# Spectrum and total energy of a linear polyene in Hückel theory

## Model and conventions

A linear polyene is represented by an open chain of $N\ge 2$ centres, numbered $r=1,\dots,N$. Each centre is a carbon atom that supplies one real $p$ orbital $\chi_r$, perpendicular to the plane of the molecule. Electrons that occupy combinations of these orbitals are called π electrons. The Hückel model consists of four premises.

1. **Orthonormal basis.** The overlaps are $\langle\chi_r|\chi_s\rangle=1$ for $r=s$ and $0$ otherwise.
2. **Uniform nearest-neighbour coupling.** The one-electron Hamiltonian $\hat h$ acts in the space spanned by the $\chi_r$. Its diagonal elements all equal the on-site energy $\alpha$. Its elements between neighbouring centres all equal the coupling $\beta$, and the remaining elements vanish. We take $\beta<0$.
3. **Independent electrons.** The parameters $\alpha$ and $\beta$ do not depend on the number $n$ of π electrons. Orbital $k$, of energy $E_k$, holds $f_k$ electrons: none, one, or two with opposite spins. The total π energy is defined as $E_\pi=\sum_k f_kE_k$, and the ground state is the filling that minimises it.
4. **Charge count.** Each centre has a core charge $+e$, where $e$ is the elementary charge. The neutral chain therefore has $n=N$.

All results below hold under these premises. An orbital is called bonding if its energy lies below $\alpha$, nonbonding if it equals $\alpha$, and antibonding if it lies above $\alpha$.

## Problem 1. Turn the eigenvalue problem into a recurrence

Write an orbital as $\psi=\sum_r c_r\chi_r$. Find the equations for the coefficients, including those at the two ends, and show that no level is degenerate.

**Solution.** Project $\hat h\psi=E\psi$ onto $\chi_r$. By premise 1 the right side becomes $Ec_r$. By premise 2 the left side contains the centre itself and its neighbours, so that

$$
\beta c_{r-1}+\alpha c_r+\beta c_{r+1}=Ec_r . \tag{1}
$$

Centre 1 has no neighbour on its left, and centre $N$ has none on its right. Equation (1) covers these two centres as well if we add two auxiliary coefficients and set them to zero:

$$
c_0=0,\qquad c_{N+1}=0 . \tag{2}
$$

The boundary conditions thus sit one step beyond each end of the chain, $N+1$ steps apart.

Because $\beta\neq0$, equation (1) can be solved for the next coefficient:

$$
c_{r+1}=\frac{E-\alpha}{\beta}\,c_r-c_{r-1}.
$$

At a given $E$, the values $c_0=0$ and $c_1$ fix all the others. Two solutions of the same energy are therefore proportional to each other. The Hamiltonian is a real symmetric $N\times N$ matrix and has $N$ independent eigenvectors, so it has $N$ distinct eigenvalues.

## Problem 2. Find the spectrum

Solve equations (1) and (2) with the trial form $c_r=\sin r\theta$. Show that all levels are obtained and that they lie symmetrically about $\alpha$.

**Solution.** The trial form satisfies $c_0=0$ for any $\theta$. The addition theorem gives

$$
\sin(r-1)\theta+\sin(r+1)\theta=2\cos\theta\,\sin r\theta ,
$$

so equation (1) holds at every centre if $E=\alpha+2\beta\cos\theta$. The second boundary condition requires $\sin(N+1)\theta=0$, which makes $(N+1)\theta$ a multiple of $\pi$. Taking the values of $\theta$ strictly between $0$ and $\pi$ gives

$$
\boxed{E_k=\alpha+2\beta\cos\theta_k,\qquad \theta_k=\frac{k\pi}{N+1},\qquad k=1,\dots,N.} \tag{3}
$$

Each of these solutions is nonzero, because $c_1=\sin\theta_k>0$. The cosine decreases strictly between $0$ and $\pi$, so the $N$ energies are distinct and make up the whole spectrum. Since $\beta<0$, the energy rises with $k$. Every level lies inside the interval from $\alpha-2|\beta|$ to $\alpha+2|\beta|$, whatever the length of the chain.

Replacing $k$ by $N+1-k$ turns $\theta_k$ into $\pi-\theta_k$ and reverses the sign of the cosine. Hence

$$
E_k+E_{N+1-k}=2\alpha . \tag{4}
$$

For even $N$ the levels form $N/2$ pairs, each with one bonding and one antibonding member. For odd $N$ the middle level $k_0=(N+1)/2$ is its own partner, and equation (4) places it at $\alpha$. An odd chain therefore has one nonbonding orbital.

## Problem 3. Normalise the orbitals

Evaluate $\sum_{j=1}^{m}\cos j\phi$ in closed form, and use the result to normalise the orbitals. Then relate the coefficients of two paired orbitals.

**Solution.** Start from the identity

$$
2\sin\frac{\phi}{2}\,\cos j\phi=\sin\left(j+\tfrac12\right)\phi-\sin\left(j-\tfrac12\right)\phi .
$$

In the sum over $j$, the intermediate terms on the right cancel in pairs. For $\sin(\phi/2)\neq0$ this leaves

$$
\sum_{j=1}^{m}\cos j\phi=\frac{\sin\left(m+\frac12\right)\phi}{2\sin(\phi/2)}-\frac12 . \tag{5}
$$

By premise 1, the squared norm of an orbital is the sum of its squared coefficients. For the trial form it is

$$
\sum_{r=1}^{N}\sin^2 r\theta_k=\frac N2-\frac12\sum_{r=1}^{N}\cos 2r\theta_k .
$$

Apply equation (5) with $m=N$ and $\phi=2\theta_k$. The numerator is $\sin(2N+1)\theta_k=\sin(2k\pi-\theta_k)=-\sin\theta_k$, so the cosine sum equals $-1$. The squared norm is then $(N+1)/2$ for every $k$. With the sign convention that the first coefficient is positive, the coefficient of orbital $k$ on centre $r$ is

$$
\boxed{c_{kr}=\sqrt{\frac{2}{N+1}}\,\sin\frac{kr\pi}{N+1}.} \tag{6}
$$

Eigenvectors of a real symmetric matrix that belong to distinct eigenvalues are orthogonal. The square array $c_{kr}$ is therefore an orthogonal matrix, and its columns are normalised as well as its rows:

$$
\sum_{k=1}^{N}c_{kr}^2=1\quad\text{for every }r. \tag{7}
$$

Finally, $\sin r(\pi-\theta_k)=(-1)^{r+1}\sin r\theta_k$ gives

$$
c_{N+1-k,\,r}=(-1)^{r+1}c_{kr}. \tag{8}
$$

Two paired orbitals have the same weight on each centre. One follows from the other by reversing the signs on the even-numbered centres.

## Problem 4. Find the gap of an even chain

(a) For a neutral chain with even $N$, find the gap $\Delta$ between the highest occupied and the lowest unoccupied orbital. Give its long-chain form and bound the error of that form.

(b) Apply the result to a model one-dimensional channel that obeys the same four premises, with one orbital and one electron per site. Take an assumed coupling $\beta$ = −2.5 eV. Find the smallest even $N$ for which the gap lies below the thermal energy $k_BT$ at $T$ = 300 K, where $k_B$ is the Boltzmann constant.

**Solution.** (a) The $N$ electrons fill the orbitals $k=1,\dots,N/2$ with two each. Define the angle

$$
\delta=\frac{\pi}{2N+2},
$$

which is half the spacing of the $\theta_k$. The highest occupied orbital has $\theta_{N/2}=\pi/2-\delta$, and the lowest unoccupied one has $\theta_{N/2+1}=\pi/2+\delta$. Equation (3) gives their energies as $\alpha+2\beta\sin\delta$ and $\alpha-2\beta\sin\delta$. With $\beta=-|\beta|$, the difference is

$$
\boxed{\Delta=4|\beta|\sin\frac{\pi}{2N+2}\qquad(N\text{ even}).} \tag{9}
$$

Replacing the sine by its argument gives the long-chain form

$$
\Delta_{\rm long}=\frac{2\pi|\beta|}{N+1}.
$$

For $N\ge2$ we have $0<\delta\le\pi/6$. On this interval Taylor's theorem gives $\delta-\delta^3/6<\sin\delta<\delta$, and therefore

$$
0<1-\frac{\Delta}{\Delta_{\rm long}}<\frac{\delta^2}{6}.
$$

The ratio of the two expressions tends to 1 as $N$ grows. The gap of the uniform chain closes in inverse proportion to $N+1$.

(b) With the assumed coupling, the model channel has the following gaps.

| $N$ | $\Delta$ (eV) | $\Delta_{\rm long}$ (eV) | $1-\Delta/\Delta_{\rm long}$ (%) | Bound $\delta^2/6$ (%) |
|---|---|---|---|---|
| 2 | 5 | 5.24 | 4.51 | 4.57 |
| 4 | 3.09 | 3.14 | 1.64 | 1.64 |
| 10 | 1.42 | 1.43 | 0.340 | 0.340 |
| 100 | 0.156 | 0.156 | 0.00403 | 0.00403 |

The gap in equation (9) decreases steadily with $N$. For $k_BT<4|\beta|$, the condition $\Delta<k_BT$ is equivalent to

$$
N>\frac{\pi}{2\arcsin\left(k_BT/4|\beta|\right)}-1 .
$$

Here $k_BT$ = 25.9 meV, and the right side equals 606.6. The shortest even model channel that meets the condition has 608 sites.

The gap $\Delta$ of equation (9) and its long-chain form $\Delta_{\rm long}$ are plotted against $N$ on logarithmic axes for $\beta$ = −2.5 eV, as continuous curves on which only even $N$ represent chains of this kind. The exact gap lies 4.51 % below the long-chain form at $N$ = 2, and the two curves soon merge. Both then fall in inverse proportion to $N+1$ and cross the horizontal line, which marks $k_BT$ at 300 K, just before $N$ = 608.

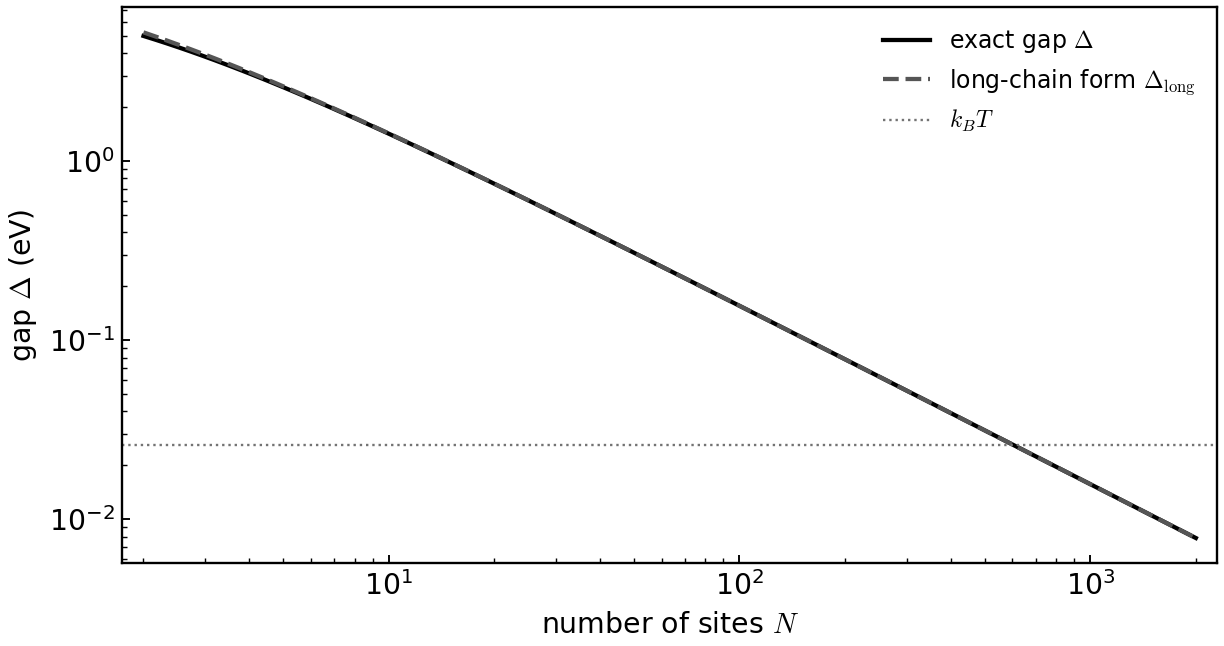

## Problem 5. Sum the total π energy

Find $E_\pi$ for a neutral even chain. Then treat an odd chain with $n=N-1$, $N$ or $N+1$ electrons, and find the long-chain limit of both results.

**Solution.** Suppose the lowest $m$ orbitals are doubly occupied. Since $\theta_k=2k\delta$, equation (5) with $\phi=2\delta$ gives their contribution as

$$
2\sum_{k=1}^{m}E_k=2m\alpha+2\beta\left[\frac{\sin(2m+1)\delta}{\sin\delta}-1\right]. \tag{10}
$$

*Even chain.* Here $m=N/2$, so $(2m+1)\delta=(N+1)\delta=\pi/2$. The sine in the numerator equals 1, and

$$
\boxed{E_\pi=N\alpha+2\beta\left[\operatorname{cosec}\frac{\pi}{2N+2}-1\right]\qquad(N\text{ even}).} \tag{11}
$$

For a chain of two centres this gives $E_\pi=2(\alpha+\beta)$, the energy of two electrons in the level $\alpha+\beta$. For $N=4$ the coefficient of $\beta$ is 4.472.

*Odd chain.* There are $m=(N-1)/2$ bonding orbitals, which take $N-1$ electrons. The remaining $\nu=n-(N-1)$ electrons enter the nonbonding orbital, with $\nu=0$ for the cation, $\nu=1$ for the neutral radical and $\nu=2$ for the anion. They add $\nu\alpha$ to the energy.

In equation (10) we now have $(2m+1)\delta=N\delta=\pi/2-\delta$, so the numerator becomes $\cos\delta$. Adding the nonbonding electrons gives

$$
\boxed{E_\pi=n\alpha+2\beta\left[\cot\frac{\pi}{2N+2}-1\right]\qquad(N\text{ odd}).} \tag{12}
$$

The term in $\beta$ is the same for all three charge states.

*Long chains.* As $N\to\infty$, both $\delta\operatorname{cosec}\delta$ and $\delta\cot\delta$ tend to 1, while $N\delta$ tends to $\pi/2$. For either parity,

$$
\frac{E_\pi-n\alpha}{N}\to\frac{4\beta}{\pi}.
$$

A set of separate two-centre bonds has $\beta$ per centre in place of this value. The long uniform chain is thus lower in energy by $(4/\pi-1)|\beta|$ per centre, where the numerical factor is 0.273.

## Problem 6. Locate the charge and spin of an odd chain

Define the electron population of centre $r$ and the bond order between neighbours as

$$
q_r=\sum_k f_kc_{kr}^2,\qquad p_{r,r+1}=\sum_k f_kc_{kr}c_{k,r+1}.
$$

Find how both depend on $\nu$ in an odd chain, and express $E_\pi$ through the bond orders.

**Solution.** Setting $k=k_0$ in equation (6) gives the nonbonding orbital,

$$
c_{k_0r}=\sqrt{\frac{2}{N+1}}\,\sin\frac{r\pi}{2}.
$$

It vanishes on the even-numbered centres. On the odd-numbered centres it alternates in sign and has weight $2/(N+1)$.

By equation (8), the bonding and antibonding orbitals contribute equally to the sum in equation (7). Therefore

$$
2\sum_{k<k_0}c_{kr}^2+c_{k_0r}^2=1 .
$$

The first term is the population that the filled bonding orbitals place on centre $r$. Adding $\nu c_{k_0r}^2$ gives $q_r=1+(\nu-1)c_{k_0r}^2$. By premise 4 the net charge of the centre is $Q_r=e(1-q_r)$, so

$$
Q_r=\begin{cases}\dfrac{2(1-\nu)}{N+1}\,e,& r\text{ odd},\\ 0,& r\text{ even}.\end{cases} \tag{13}
$$

Every centre of the radical is neutral. Its spin population, defined as the spin-up minus the spin-down population, receives nothing from the doubly occupied orbitals. With the unpaired electron taken as spin-up, the spin population is $c_{k_0r}^2$.

Of any two neighbouring centres one is even-numbered, so $c_{k_0r}c_{k_0,r+1}=0$. The bond orders are therefore independent of $\nu$.

To obtain the energy, multiply equation (1) for orbital $k$ by $f_kc_{kr}$ and sum over $r$ and $k$. Each bond appears twice, and the populations add up to $n$, which gives

$$
E_\pi=n\alpha+2\beta\sum_{r=1}^{N-1}p_{r,r+1}. \tag{14}
$$

## Problem 7. Apply the results to the allyl cation, radical and anion

Model allyl as a chain with $N=3$, holding $n=2$, $3$ or $4$ π electrons. Use the same assumed coupling, $\beta$ = −2.5 eV, so that all energies in eV are those of the model. Find (a) the orbitals, (b) the total energies, (c) the charges and bond orders, (d) the energy gained by delocalisation, and (e) the smallest energy needed to promote one electron.

**Solution.** (a) The angles $\theta_k$ are $\pi/4$, $\pi/2$ and $3\pi/4$. Equations (3) and (6) give one bonding, one nonbonding and one antibonding orbital.

| Orbital | $E_k$ | $E_k-\alpha$ (eV) | $c_{k1}$ | $c_{k2}$ | $c_{k3}$ |
|---|---|---|---|---|---|
| $k=1$ | $\alpha+\sqrt2\,\beta$ | −3.54 | $1/2$ | $1/\sqrt2$ | $1/2$ |
| $k=2$ | $\alpha$ | $0$ | $1/\sqrt2$ | $0$ | $-1/\sqrt2$ |
| $k=3$ | $\alpha-\sqrt2\,\beta$ | 3.54 | $1/2$ | $-1/\sqrt2$ | $1/2$ |

As a check, put $x=(E-\alpha)/\beta$. The three equations (1) have a nonzero solution when

$$
\det\begin{pmatrix}x&-1&0\\-1&x&-1\\0&-1&x\end{pmatrix}=x^3-2x=0 .
$$

The roots $x=\sqrt2$, $0$ and $-\sqrt2$ reproduce the three levels.

(b) Since $N$ is odd, equation (12) applies, with $\delta=\pi/8$. The half-angle formula gives

$$
\cot\frac{\pi}{8}=\frac{1+\cos(\pi/4)}{\sin(\pi/4)}=1+\sqrt2 ,
$$

and so

$$
E_\pi=n\alpha+2\sqrt2\,\beta .
$$

This agrees with the direct sum $2E_1+\nu E_2$. In all three species, $E_\pi-n\alpha$ = −7.07 eV. Each electron added on the way from cation to radical to anion changes the total energy by $\alpha$.

(c) Equation (13) divides the net charge equally between the two end centres.

| Species | $(f_1,f_2,f_3)$ | $E_\pi$ | $(q_1,q_2,q_3)$ | $(Q_1,Q_2,Q_3)/e$ |
|---|---|---|---|---|
| Cation | $(2,0,0)$ | $2\alpha+2\sqrt2\,\beta$ | $(1/2,\,1,\,1/2)$ | $(+1/2,\,0,\,+1/2)$ |
| Radical | $(2,1,0)$ | $3\alpha+2\sqrt2\,\beta$ | $(1,\,1,\,1)$ | $(0,\,0,\,0)$ |
| Anion | $(2,2,0)$ | $4\alpha+2\sqrt2\,\beta$ | $(3/2,\,1,\,3/2)$ | $(-1/2,\,0,\,-1/2)$ |

The spin populations of the model radical are $(1/2,\,0,\,1/2)$. In each species the two bond orders come from the filled bonding orbital:

$$
p_{12}=p_{23}=f_1c_{11}c_{12}=\frac{1}{\sqrt{2}},
$$

or 0.707 as a decimal. Inserting them into equation (14) returns $E_\pi=n\alpha+2\sqrt2\,\beta$.

(d) Define a localised reference by setting the coupling between centres 2 and 3 to zero. This leaves a two-centre bond with levels $\alpha\pm\beta$ and an isolated centre with level $\alpha$. Two electrons occupy $\alpha+\beta$ and the other $\nu$ occupy the isolated centre, so the reference energy is $E_{\rm loc}=n\alpha+2\beta$. The delocalisation energy, counted as positive when the full chain lies lower, is

$$
E_{\rm loc}-E_\pi=2\left(\sqrt2-1\right)|\beta| .
$$

It equals 2.07 eV for the cation, the radical and the anion alike.

(e) The smallest promotion moves an electron up by one level into an orbital with a vacancy. In the cation this is the step from $k=1$ to $k=2$, and in the anion it is the step from $k=2$ to $k=3$. In the radical both steps are open. By equation (4) the two spacings are equal,

$$
E_2-E_1=E_3-E_2=\sqrt2\,|\beta| ,
$$

so the smallest promotion energy is 3.54 eV in all three allyl species of the model.